\textbf{Student.} The exponent of the squeeze operator contains $a^2$ and $a^{\dagger2}$, which do not commute. What entitles you to split it into factors and read off the photon statistics?

\textbf{Lecturer.} Their commutator supplies a third operator, and the three close under commutation. Start from the premises. Take two bosonic modes with $[a,a^\dagger]=[b,b^\dagger]=1$, the operators of one commuting with those of the other. The number states obey $a|0\rangle=0$ and $a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$, and likewise for $b$. For $\xi=re^{i\theta}$, with finite $r\ge0$ and real $\theta$, define the unitary operators
\begin{equation}
S_1(\xi)=\exp\!\left[\tfrac12\left(\xi^*a^2-\xi a^{\dagger2}\right)\right],\qquad
S_2(\xi)=\exp\!\left(\xi^*ab-\xi a^\dagger b^\dagger\right).
\label{eq:def}
\end{equation}
We seek a product form with the pair-annihilation operators on the right, where their exponential leaves the vacuum unchanged.

\textbf{Student.} Those are two different operators. Won't we need two derivations?

\textbf{Lecturer.} One serves both. For one mode and for two modes respectively, set
\begin{equation}
\begin{aligned}
K_+&=\tfrac12a^{\dagger2}, & K_-&=\tfrac12a^2, & K_0&=\tfrac12\left(a^\dagger a+\tfrac12\right),\\
K_+&=a^\dagger b^\dagger, & K_-&=ab, & K_0&=\tfrac12\left(a^\dagger a+b^\dagger b+1\right).
\end{aligned}
\label{eq:gen}
\end{equation}
The product rule for commutators gives $[a^2,a^{\dagger2}]=4a^\dagger a+2$ and $[ab,a^\dagger b^\dagger]=a^\dagger a+b^\dagger b+1$. In either case $K_+$ adds two photons and so raises $K_0$ by one, while $K_-$ lowers it by one. Hence both sets satisfy
\begin{equation}
[K_0,K_\pm]=\pm K_\pm,\qquad [K_-,K_+]=2K_0,
\label{eq:alg}
\end{equation}
the commutation relations of the Lie algebra of SU(1,1). The operators $L_\pm=e^{\pm i\theta}K_\pm$ obey the same relations, because the phases cancel in $[L_-,L_+]$. At fixed $\theta$, both operators in \eqref{eq:def} then take the form
\begin{equation}
S(r)=e^{rA},\qquad A=L_--L_+,\qquad \frac{dS}{dr}=AS,\qquad S(0)=1,
\label{eq:flow}
\end{equation}
with $A$ anti-Hermitian.

\textbf{Student.} But the nested commutators of $L_+$ and $L_-$ keep regenerating each other. I don't see how to sum the Baker--Campbell--Hausdorff series.

\textbf{Lecturer.} We solve the differential equation in \eqref{eq:flow} instead. Try
\begin{equation}
V(r)=e^{u(r)L_+}\,e^{v(r)K_0}\,e^{w(r)L_-},\qquad u(0)=v(0)=w(0)=0,
\label{eq:trial}
\end{equation}
so that $V(0)=1$. Each exponent is a scalar function times a fixed operator, so each factor can be differentiated like an ordinary exponential. With a prime for $d/dr$,
\begin{equation}
V'=u'L_+V+v'\,e^{uL_+}K_0\,e^{vK_0}e^{wL_-}+w'\,e^{uL_+}e^{vK_0}L_-\,e^{wL_-}.
\label{eq:dV}
\end{equation}

\textbf{Student.} That is not an operator times $V$. Your $K_0$ and $L_-$ are trapped between exponentials.

\textbf{Lecturer.} Move them to the left with Hadamard's lemma, $e^XYe^{-X}=Y+[X,Y]+\tfrac12[X,[X,Y]]+\cdots$. From \eqref{eq:alg} we have $[L_+,K_0]=-L_+$, $[L_+,L_-]=-2K_0$ and $[L_+,[L_+,L_-]]=2L_+$. The next commutator with $L_+$ vanishes, so the series with $X=uL_+$ terminate. For $X=vK_0$ and $Y=L_-$, each commutator supplies a factor $-v$, and the series sums to an exponential. Thus
\begin{equation}
\begin{aligned}
e^{uL_+}K_0&=(K_0-uL_+)\,e^{uL_+},\\
e^{vK_0}L_-&=e^{-v}L_-\,e^{vK_0},\\
e^{uL_+}L_-&=(L_--2uK_0+u^2L_+)\,e^{uL_+}.
\end{aligned}
\label{eq:move}
\end{equation}
Inserting these into \eqref{eq:dV} gives
\begin{equation}
V'=\left[\left(u'-uv'+u^2w'e^{-v}\right)L_++\left(v'-2uw'e^{-v}\right)K_0+w'e^{-v}L_-\right]V.
\end{equation}
The bracket equals $A=L_--L_+$ if
\begin{equation}
w'e^{-v}=1,\qquad v'-2uw'e^{-v}=0,\qquad u'-uv'+u^2w'e^{-v}=-1.
\label{eq:odes}
\end{equation}

\textbf{Student.} Now we have three coupled nonlinear equations. Why is that progress?

\textbf{Lecturer.} They can be solved one after another. The first turns the second into $v'=2u$, and both together turn the third into $u'=u^2-1$. Separating variables with $u(0)=0$ gives $\operatorname{artanh}u=-r$. Next integrate $v'=-2\tanh r$, and finally $w'=e^v=1/\cosh^2r$:
\begin{equation}
u=-\tanh r,\qquad v=-2\ln\cosh r,\qquad w=\tanh r.
\label{eq:sol}
\end{equation}

\textbf{Student.} I still object. These operators are unbounded, and $e^{uL_+}$ is not unitary. Why should your product converge, and why should it equal $S$?

\textbf{Lecturer.} Apply it to a number state. The right factor produces a finite sum, because $L_-$ removes photons. The middle factor multiplies each term by a number. The left factor produces from each term a series in $u^mL_+^m/m!$. Acting on $|n\rangle$ or on $|n_a,n_b\rangle$, its terms $m+1$ and $m$ have norms in the ratio
\begin{equation}
|u|\,\frac{\sqrt{(n+2m+1)(n+2m+2)}}{2(m+1)}
\quad\text{or}\quad
|u|\,\frac{\sqrt{(n_a+m+1)(n_b+m+1)}}{m+1}.
\end{equation}
Both tend to $\tanh r<1$ as $m\to\infty$. By the ratio test the series converges in norm, uniformly on bounded intervals of $r$, and it still does when its terms are multiplied by any power of $m$. We may therefore differentiate it and apply the generators term by term, using \eqref{eq:move} order by order in $u$.

So the vector $|\psi(r)\rangle=V(r)|\psi(0)\rangle$, with $|\psi(0)\rangle$ a number state, obeys $|\psi\rangle'=A|\psi\rangle$. It follows that
\begin{equation}
\frac{d}{dr}\left(e^{-rA}|\psi(r)\rangle\right)=e^{-rA}(-A+A)|\psi(r)\rangle=0,
\end{equation}
and hence $|\psi(r)\rangle=S(r)|\psi(0)\rangle$. On every finite superposition of number states we have proved the disentangling formula
\begin{equation}
S=\exp\!\left(-e^{i\theta}\tanh r\,K_+\right)(\cosh r)^{-2K_0}\exp\!\left(e^{-i\theta}\tanh r\,K_-\right).
\label{eq:dis}
\end{equation}
These states are dense and $S$ is unitary, so this determines $S$ on the whole space. For one mode, \eqref{eq:gen} gives
\begin{equation}
S_1=\exp\!\left(-\tfrac12e^{i\theta}\tanh r\,a^{\dagger2}\right)(\cosh r)^{-(a^\dagger a+1/2)}\exp\!\left(\tfrac12e^{-i\theta}\tanh r\,a^2\right).
\label{eq:dis1}
\end{equation}

\textbf{Student.} Then the right factor leaves the vacuum alone, and the middle one gives $(\cosh r)^{-1/2}$. What does the left one do?

\textbf{Lecturer.} Expand it and use $a^{\dagger2m}|0\rangle=\sqrt{(2m)!}\,|2m\rangle$. The squeezed vacuum is
\begin{equation}
S_1|0\rangle=\frac{1}{\sqrt{\cosh r}}\sum_{m=0}^\infty\left(-e^{i\theta}\tanh r\right)^m\frac{\sqrt{(2m)!}}{2^m\,m!}\,|2m\rangle.
\end{equation}
By the Born rule, the photon-number distribution is
\begin{equation}
P(2m)=\frac{(2m)!}{4^m(m!)^2}\,\frac{\tanh^{2m}r}{\cosh r},\qquad P(2m+1)=0.
\label{eq:P}
\end{equation}
The odd probabilities vanish because photons are added to the vacuum in pairs. The phase $\theta$ drops out on taking the modulus.

\textbf{Student.} You never normalized that state, and it came from three nonunitary factors. Do the probabilities really sum to one?

\textbf{Lecturer.} Use the binomial series $\sum_m\binom{2m}{m}(x/4)^m=(1-x)^{-1/2}$, valid for $|x|<1$, with $x=z^2\tanh^2r$ and $|z|\le1$. Writing $\bar n=\sinh^2r$, so that $\cosh^2r=1+\bar n$, we obtain the generating function
\begin{equation}
G_1(z)=\sum_{n=0}^\infty P(n)z^n=\frac{1}{\cosh r\,\sqrt{1-z^2\tanh^2r}}=\frac{1}{\sqrt{1+\bar n(1-z^2)}}.
\label{eq:G1}
\end{equation}
Thus $G_1(1)=1$. Its first two derivatives at $z=1$ are $\langle n\rangle=\bar n$ and $\langle n(n-1)\rangle=\bar n+3\bar n^2$. The mean is therefore $\sinh^2r$, and the variance is
\begin{equation}
\operatorname{Var}n=(\bar n+3\bar n^2)+\bar n-\bar n^2=2\bar n(\bar n+1).
\label{eq:var1}
\end{equation}

\textbf{Student.} If the algebra is the same for two modes, shouldn't the distribution be the same too?

\textbf{Lecturer.} The algebra fixes $u$, $v$ and $w$, but the generators act differently on the two vacua. The vacuum eigenvalue of $K_0$ is now $1/2$ instead of $1/4$, so the middle factor in \eqref{eq:dis} gives $1/\cosh r$. Also $(a^\dagger b^\dagger)^n|0,0\rangle=n!\,|n,n\rangle$, which cancels the $1/n!$ of the exponential series. The result is
\begin{equation}
|\Psi\rangle=S_2|0,0\rangle=\sum_{n=0}^\infty C_n|n,n\rangle,\qquad C_n=\frac{\left(-e^{i\theta}\tanh r\right)^n}{\cosh r}.
\label{eq:tmsv}
\end{equation}
Each term has equal photon numbers, so $n_a-n_b$ is zero with zero variance. Yet each mode on its own is thermal.

\textbf{Student.} Thermal? We applied a unitary operator to a pure state, and there is no bath anywhere.

\textbf{Lecturer.} The joint state is pure. Measurements on mode $a$ alone are described by the partial trace over $b$, in which $\langle n'|n\rangle=\delta_{nn'}$ removes the off-diagonal terms:
\begin{equation}
\rho_a=\operatorname{Tr}_b|\Psi\rangle\langle\Psi|=\sum_{n=0}^\infty p_n|n\rangle\langle n|,\qquad
p_n=\frac{\tanh^{2n}r}{\cosh^2r}=\frac{\bar n^n}{(1+\bar n)^{n+1}}.
\label{eq:pn}
\end{equation}
By symmetry, mode $b$ has the same weights. Summing the geometric series gives
\begin{equation}
G_2(z)=\sum_{n=0}^\infty p_nz^n=\frac{1}{1+\bar n(1-z)}.
\label{eq:G2}
\end{equation}
Here $G_2(1)=1$, and the first two derivatives at $z=1$ are $\bar n$ and $2\bar n^2$. Each mode thus has mean $\bar n=\sinh^2r$ and variance $\bar n(\bar n+1)$, half of \eqref{eq:var1}.

A Gibbs state of an oscillator of angular frequency $\omega_j$ is also diagonal in the number basis, with successive weights in the ratio $e^{-\hbar\omega_j/k_BT_j}$. Equating this ratio to $\tanh^2r$ makes the two normalized states identical. For $r>0$,
\begin{equation}
T_j=\frac{\hbar\omega_j}{2k_B\ln\coth r},\qquad j=a,b.
\label{eq:T}
\end{equation}
Modes of different frequency share one occupation and therefore have different temperatures.

\textbf{Student.} A mixture of the states $|n,n\rangle$ with weights $p_n$ would have those marginals and equal counts as well. What distinguishes your state from it?

\textbf{Lecturer.} The coherence between successive pair numbers. In the mixture $\langle ab\rangle=0$, since $ab$ has no diagonal elements in the number basis. In \eqref{eq:tmsv}, $ab|n+1,n+1\rangle=(n+1)|n,n\rangle$ and $C_{n+1}=-e^{i\theta}\tanh r\,C_n$, so
\begin{equation}
\langle ab\rangle=\sum_{n=0}^\infty(n+1)C_n^*C_{n+1}=-e^{i\theta}(\bar n+1)\tanh r=-e^{i\theta}\sinh r\cosh r.
\label{eq:ab}
\end{equation}
The phase that is absent from both marginals survives in this correlation.

\textbf{Student.} And what became of the missing odd numbers? For $r>0$ the distribution $p_n$ has no gaps.

\textbf{Lecturer.} In one mode an odd count has probability $[1-G_2(-1)]/2=\bar n/(2\bar n+1)$. The gaps appear in the total count $n_a+n_b=2n$, whose generating function is $G_2(z^2)$.

This also connects our two distributions. The operators $c=(a+b)/\sqrt2$ and $d=(a-b)/\sqrt2$ are independent bosonic modes with the same vacuum and the same total photon number as $a$ and $b$. Since $ab=(c^2-d^2)/2$, the operator $S_2(\xi)$ is the product of $S_1(\xi)$ for $c$ and $S_1(-\xi)$ for $d$. The counts in $c$ and $d$ are then independent, and both follow \eqref{eq:P}, which does not depend on the phase. Their sum has the generating function $G_1(z)^2$, so we must have $G_1(z)^2=G_2(z^2)$. Equations \eqref{eq:G1} and \eqref{eq:G2} satisfy this.

\textbf{Student.} So far $r$ is just a symbol. How would a circuit apply $S_2$, and how many photons would it make?

\textbf{Lecturer.} Model a nondegenerate Josephson parametric converter as two lossless linear resonators whose coupling is modulated by a pump through a three-wave-mixing Josephson element. Treat the pump as a classical wave of constant amplitude at $\omega_p=\omega_a+\omega_b$, switched on for a time $\tau$. With a coupling rate $g>0$, the model Hamiltonian is
\begin{equation}
H=\hbar\omega_aa^\dagger a+\hbar\omega_bb^\dagger b-2\hbar g\sin(\omega_pt-\theta)\,(a+a^\dagger)(b+b^\dagger).
\end{equation}
In the interaction picture, $a$ and $b$ acquire the factors $e^{-i\omega_at}$ and $e^{-i\omega_bt}$. Write $-2\sin x=i(e^{ix}-e^{-ix})$. Two coupling terms are then static, and the others oscillate at $2\omega_a$, $2\omega_b$ or $2\omega_p$. As a further premise we drop the oscillating terms, which is the rotating-wave approximation for $g\ll\omega_a,\omega_b$. This leaves
\begin{equation}
H_I=i\hbar g\left(e^{-i\theta}ab-e^{i\theta}a^\dagger b^\dagger\right)=i\hbar gA,\qquad
e^{-iH_I\tau/\hbar}=S_2\!\left(g\tau e^{i\theta}\right).
\end{equation}
Thus $r=g\tau$, and the pump phase sets $\theta$. The free evolution is diagonal in the number basis and leaves the count probabilities unchanged.

Take $\omega_a/2\pi=5$ GHz and $\omega_b/2\pi=7$ GHz, so the pump is at 12 GHz. Start both modes in the vacuum, assume $g/2\pi=2$ MHz, and let the pulse last 100 ns. The model gives $r=1.26$ and $\bar n=2.61$ photons in each mode. The table lists the pair probabilities \eqref{eq:pn}, with the single-mode distribution \eqref{eq:P} at the same $r$ below them.
\begin{center}
\begin{tabular}{lccccc}
\hline
$n$ & 0 & 1 & 2 & 3 & 4\\
\hline
$p_n$ & 0.277 & 0.200 & 0.145 & 0.105 & 0.076\\
$P(n)$ & 0.527 & 0 & 0.190 & 0 & 0.103\\
\hline
\end{tabular}
\end{center}
Each converter mode has a number variance of 9.40, against 18.8 for the single-mode state, and gives an odd count with probability 0.420. The pair correlation \eqref{eq:ab} has magnitude 3.07. By \eqref{eq:T}, the 5 GHz mode alone is thermal at 0.739 K and the 7 GHz mode alone at 1.03 K, while together they form a pure state with equal photon numbers.

The plot below compares the two distributions at $r=1.26$, where both have the mean $\bar n=2.61$; the lines only guide the eye between integers. The thermal weights $p_n$ fall by the factor $\tanh^2r=0.723$ with each added photon and have no gaps. The single-mode distribution $P(n)$ vanishes at odd $n$ and lies above $p_n$ at even $n$, with more weight in the vacuum and a longer tail, in keeping with its doubled variance.

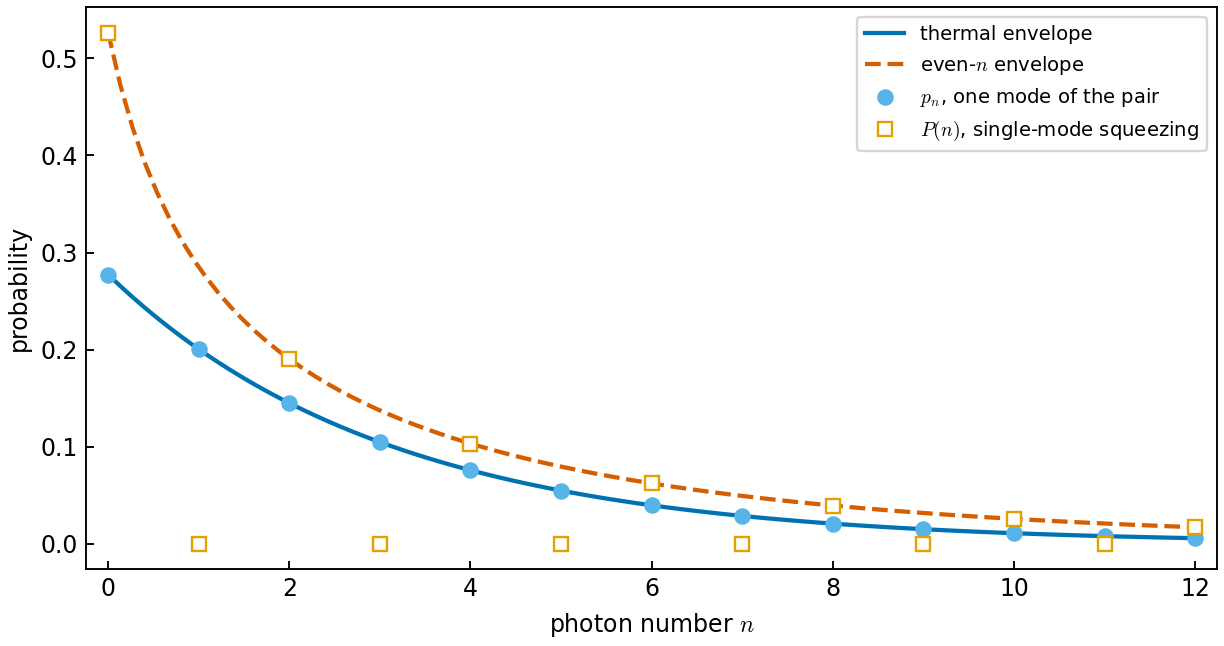

